# Solution key: conductivity of a thin wiring film in a four-beam model

**Problem.** A metal film of thickness $d$ fills $0<z<d$ and carries current along $x$. Electrons have speed $v$, relaxation time $\tau$ and mean free path $l=v\tau$. At each surface a fraction $p$ of them, $0\le p<1$, is reflected specularly and the rest diffusely. Let $k=d/l$, let $\sigma$ be the conductivity averaged over the thickness, and let $\sigma_0$ be the bulk conductivity.

(a) Find $\sigma/\sigma_0$ when there are only four directions of motion, $(v_x,v_z)=v(\pm\sqrt{1-u^2},\pm u)$ with fixed $0<u<1$.
(b) Extend the result to an isotropic Fermi sphere.
(c) Choose $u$ so that both results agree for thick films, and compare them at every thickness.
(d) Compare the limits $k\to0$.

**Premises.** The field along $x$ is uniform, static and weak, so the Boltzmann equation is linear in it. The electrons are degenerate, and $\tau$ and $p$ do not depend on direction.

**Numbers.** The film is a model system with an assumed mean free path of 40 nm and an assumed specularity $p$ = 0.2.

## (a) Four beams (6 marks)

In the bulk, the deviation from equilibrium is proportional to $v_x$. In the film, write it as the bulk deviation times $h_+(z)$ for $v_z>0$ and times $h_-(z)$ for $v_z<0$. The Boltzmann equation becomes

$$ul\,\frac{dh_+}{dz}=1-h_+,\qquad -ul\,\frac{dh_-}{dz}=1-h_- .$$

The deviations of the two beams arriving at a surface are opposite, because they are odd in $v_x$. Diffuse reflection shares the arriving electrons equally between the two outgoing beams, so its contribution to the deviation is zero. Specular reflection keeps $v_x$. Hence

$$h_+(0)=p\,h_-(0),\qquad h_-(d)=p\,h_+(d).$$

With $x=k/u$ in all formulas below, the solution is

$$h_+=1-Ae^{-z/(ul)},\qquad h_-=1-Ae^{-(d-z)/(ul)},\qquad A=\frac{1-p}{1-pe^{-x}} .$$

The constant $A$ follows from $1-A=p(1-Ae^{-x})$, which is the condition at either surface. The local current relative to the bulk is $(h_++h_-)/2$. Its average over the thickness is

$$\boxed{\frac{\sigma}{\sigma_0}=F(x)=1-\frac{1-p}{x}\,\frac{1-e^{-x}}{1-pe^{-x}}}$$

## (b) From four beams to the sphere (4 marks)

On the sphere, let $u=|v_z|/v$. Each direction obeys the equations of part (a) with its own $u$. The diffuse contribution vanishes again, because the arriving deviation is odd in $v_x$ and sums to zero.

A direction contributes to the current in proportion to $v_x^2$. Averaging over the azimuth gives a factor proportional to $1-u^2$, and normalisation on $0<u<1$ gives the weight $w(u)=\tfrac32(1-u^2)$. Therefore

$$\frac{\sigma}{\sigma_0}=S(k)=\int_0^1\tfrac32(1-u^2)\,F(k/u)\,du .$$

Substituting $t=1/u$ gives the Fuchs-Sondheimer formula:

$$\boxed{S(k)=1-\frac{3(1-p)}{2k}\int_1^\infty\left(\frac1{t^3}-\frac1{t^5}\right)\frac{1-e^{-kt}}{1-pe^{-kt}}\,dt}$$

The general result is thus a weighted average of four-beam results.

## (c) Choice of $u$ and comparison (5 marks)

For $k\to\infty$ the exponentials vanish, and

$$F\to1-(1-p)\frac uk,\qquad S\to1-\frac{3(1-p)}{8k},$$

since $\int_0^1 w(u)\,u\,du=3/8$. The two agree for $u=3/8$, the mean of $u$ under the weight $w$.

With this choice the four-beam result is a lower bound at every thickness. Define $q(x)=(1-e^{-x})/(1-pe^{-x})$. Then

$$q'(x)=\frac{1-p}{\left(e^{x/2}-pe^{-x/2}\right)^2},\qquad \frac{d^2}{du^2}\left[u\,q(k/u)\right]=\frac{k^2}{u^3}\,q''(k/u).$$

The bracket in the denominator of $q'$ is positive and grows with $x$, so $q'$ falls and $q''<0$. Hence $F(k/u)=1-(1-p)\,u\,q(k/u)/k$ is convex in $u$, and Jensen's inequality gives

$$S(k)\ge F(8k/3).$$

**Worked case.** For $d$ = 20 nm, $k$ = 0.500 and $x=8k/3$ = 1.33. This gives $A$ = 0.845, so the beams leaving a surface carry a fraction $1-A$ = 0.155 of their bulk deviation. The four-beam conductivity ratio is 0.534, and the Fuchs-Sondheimer ratio is 0.591.

| $d$ (nm) | $k$ | four beams, $F(8k/3)$ | sphere, $S(k)$ |
|---|---|---|---|
| 4 | 0.100 | 0.171 | 0.261 |
| 20 | 0.500 | 0.534 | 0.591 |
| 100 | 2.50 | 0.880 | 0.882 |
| 400 | 10.0 | 0.970 | 0.970 |

## (d) Thin films (5 marks)

**Four beams.** Put $F$ over a common denominator:

$$F=\frac{x(1-pe^{-x})-(1-p)(1-e^{-x})}{x(1-pe^{-x})} .$$

The numerator starts with $\tfrac12(1+p)x^2$ and the denominator with $(1-p)x$. Hence, for fixed $p<1$ and $k\to0$,

$$F\to\frac{1+p}{2(1-p)}\,\frac ku=\frac43\,\frac{1+p}{1-p}\,k\qquad(u=3/8).$$

**Sphere.** Change the integration variable from $u$ to $x=k/u$:

$$\frac{S}{k}=\frac32\int_k^\infty\left(1-\frac{k^2}{x^2}\right)\frac{F(x)}{x^2}\,dx .$$

Between $x=k$ and $x=1$, the linear part of $F$ contributes $\frac{1+p}{2(1-p)}\ln(1/k)$ to the integral of $F/x^2$. The remainder of $F$ is of order $x^2$ there, so its contribution stays bounded. The part from $x>1$ is bounded because $0\le F\le1$. The term with $k^2/x^2$ is bounded too, because $F$ is at most a constant times $x$. The logarithm therefore dominates as $k\to0$:

$$\boxed{S\sim\frac34\,\frac{1+p}{1-p}\,k\ln\frac1k}$$

Here $\sim$ means that the ratio of the two sides tends to 1 at fixed $p<1$.

**Constant for $p=0$.** Let $E_n(k)=\int_1^\infty t^{-n}e^{-kt}dt$. Then

$$S=1-\frac3{8k}+\frac3{2k}\left[E_3(k)-E_5(k)\right].$$

At $k=0$ the bracket equals $1/4$ and its slope is $-2/3$. Its second derivative is $E_1-E_3=\ln(1/k)-\gamma-\tfrac12+O(k)$, where $\gamma$ is Euler's constant. Integrating twice gives

$$E_3-E_5=\frac14-\frac{2k}3+\frac{k^2}2\left(\ln\frac1k+1-\gamma\right)+O(k^3),$$

and hence

$$\boxed{S=\frac{3k}4\left(\ln\frac1k+1-\gamma\right)+O(k^2)\qquad(p=0)}$$

with $1-\gamma$ = 0.423. At $k$ = 0.001 the leading term gives 0.005498, and the full integral gives 0.005498.

**Comparison.** Both conductivity ratios vanish as $k\to0$ and contain the same factor $(1+p)/(1-p)$. Their quotient is

$$\frac{S(k)}{F(8k/3)}\sim\frac9{16}\ln\frac1k,$$

which grows without bound. A beam of fixed $u$ gives a term linear in $k$ with a slope proportional to $1/u$. Summing these slopes over $k<u<1$ produces the logarithm, so it requires directions arbitrarily close to the film plane, which the four-beam model lacks.

How far down in thickness can four beams with $u=3/8$ stand in for the whole Fermi sphere? The plot shows both conductivity ratios against $k$ on logarithmic axes, with $p$ = 0.2 held fixed. The curves merge for thick films and draw apart as $k$ falls, until at $k$ = 0.001 the ratio for the sphere is 3.8 times that for four beams.

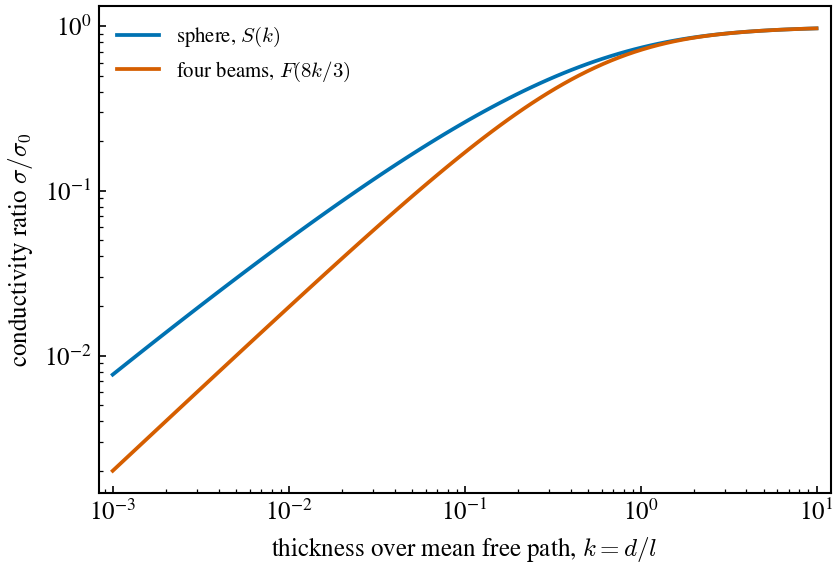

